# Excited Hückel orbitals of butadiene as saddle points

## Problem

Model the π system of butadiene by four orthonormal carbon 2p orbitals, $j=1,\dots,4$ along the chain. The Hamiltonian matrix $H$ has $\alpha$ on the diagonal, $\beta$ between neighbours and zeros elsewhere, with the assumed values $\alpha$ = −6 eV and $\beta$ = −2.5 eV. Its orthonormal eigenvectors $\psi_n$ are counted from $n=0$ in order of increasing energy $E_n$. The Rayleigh quotient is $E[\phi]=\langle\phi|H|\phi\rangle/\langle\phi|\phi\rangle$.

(a) Find the levels and classify the eigenvectors as stationary points of $E[\phi]$.

(b) Find $E[\phi]-E_1$ for $\phi=\psi_1+\varepsilon\psi_n$, with $\varepsilon$ = 0.1 and $n=0,2,3$.

(c) Which real admixtures of $\psi_0$ and $\psi_2$ to $\psi_1$ leave the quotient unchanged?

(d) Find the error of $u=(1,1,-1,-1)^T$ as a trial vector for $E_1$ and explain its sign.

## Result

For a Hermitian $N\times N$ matrix and $\phi=\psi_k+\sum_{n\ne k}\varepsilon_n\psi_n$,

$$E[\phi]-E_k=\frac{\sum_{n\ne k}|\varepsilon_n|^2(E_n-E_k)}{1+\sum_{n\ne k}|\varepsilon_n|^2}.\tag{1}$$

The error is of second order in the admixtures. For real $\varepsilon_n$, a non-degenerate level $k$ has $k$ descending and $N-1-k$ ascending directions, so it is a saddle if $0<k<N-1$. Complex coefficients double both counts. In the butadiene model, $\psi_1$ and $\psi_2$ are saddles.

## Solution

**Derivation.** Orthonormality and $H\psi_n=E_n\psi_n$ give

$$\langle\phi|\phi\rangle=1+\sum_{n\ne k}|\varepsilon_n|^2,\qquad \langle\phi|H-E_k|\phi\rangle=\sum_{n\ne k}|\varepsilon_n|^2(E_n-E_k).$$

Their ratio is (1). Rescaling a vector leaves the quotient unchanged, so (1) covers every vector not orthogonal to $\psi_k$.

Equation (1) has no linear term, so $\psi_k$ is stationary. For real $\varepsilon_n$ the Hessian there is diagonal, with entries $2(E_n-E_k)$. For a non-degenerate level, the $k$ entries with $n<k$ are negative and the rest positive. For complex coefficients, $|\varepsilon_n|^2=(\operatorname{Re}\varepsilon_n)^2+(\operatorname{Im}\varepsilon_n)^2$ makes each entry appear twice.

**(a)** The components $c_j$ of an eigenvector obey $\beta(c_{j-1}+c_{j+1})=(E-\alpha)c_j$ with $c_0=c_5=0$. Inserting $c_j\propto\sin j\theta$ gives $E=\alpha+2\beta\cos\theta$ and $\sin5\theta=0$. Since $\beta<0$,

$$E_n=\alpha+2\beta\cos\frac{(n+1)\pi}{5},\qquad (\psi_n)_j=\sqrt{\frac25}\,\sin\frac{(n+1)j\pi}{5}.$$

With real coefficients:

| $n$ | $E_n$ (eV) | Descending | Ascending | Type |
|---|---|---|---|---|
| 0 | -10.045 | 0 | 3 | minimum |
| 1 | -7.545 | 1 | 2 | saddle |
| 2 | -4.455 | 2 | 1 | saddle |
| 3 | -1.955 | 3 | 0 | maximum |

**(b)** Equation (1) multiplies each gap $E_n-E_1$ by $\varepsilon^2/(1+\varepsilon^2)$ = 0.00990:

| $n$ | $E_n-E_1$ | Gap (eV) | Error (meV) |
|---|---|---|---|
| 0 | $\beta$ | −2.50 | −24.8 |
| 2 | $-(\sqrt5-1)\beta$ | 3.09 | 30.6 |
| 3 | $-\sqrt5\,\beta$ | 5.59 | 55.3 |

The negative entry shows that a trial energy for an excited level need not be an upper bound.

**(c)** The numerator of (1) is $\beta[\varepsilon_0^2-(\sqrt5-1)\varepsilon_2^2]$. It vanishes for

$$\varepsilon_2=\pm(\sqrt5-1)^{-1/2}\,\varepsilon_0=\pm0.899\,\varepsilon_0 .$$

Along these two lines $E[\phi]=E_1$, although $\phi$ is not an eigenvector for $\varepsilon_0\ne0$.

**(d)** Under the reflection $j\to5-j$, the vectors $\psi_0$ and $\psi_2$ are even, while $\psi_1$, $\psi_3$ and $u$ are odd. Hence $\varepsilon_0=\varepsilon_2=0$ and

$$\varepsilon_3=\frac{\langle\psi_3|u\rangle}{\langle\psi_1|u\rangle}=\frac{\sin(\pi/5)-\sin(2\pi/5)}{\sin(\pi/5)+\sin(2\pi/5)}=2-\sqrt5 .$$

Equation (1) gives

$$E[u]-E_1=\frac{\varepsilon_3^2}{1+\varepsilon_3^2}(E_3-E_1)=0.05279\times5.590\ \text{eV}=0.295\ \text{eV}.$$

Direct evaluation agrees: $E[u]=\alpha+\beta/2$ = -7.250 eV. The error is positive because odd symmetry excludes $\psi_0$, the single descending direction. Among odd vectors $\psi_1$ is the minimum, and every odd trial vector gives an upper bound on $E_1$.

The plot below shows the error (1) for $\phi=\psi_1+\varepsilon\psi_n$ against $\varepsilon$, with $n=0,2,3$ and $\beta$ = −2.5 eV. All three curves are flat at $\varepsilon=0$, but the one for $\psi_0$ bends down while those for $\psi_2$ and $\psi_3$ bend up, which makes $\psi_1$ a saddle. The trial vector $u$ lies on the ascending $\psi_3$ curve where the marked lines cross, at $\varepsilon=2-\sqrt5$ and 0.295 eV above $E_1$.

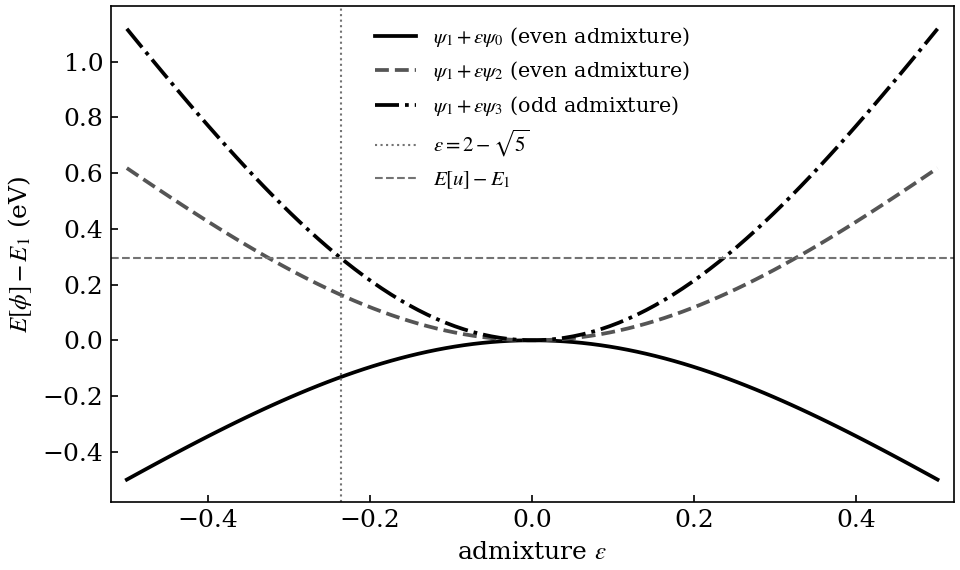

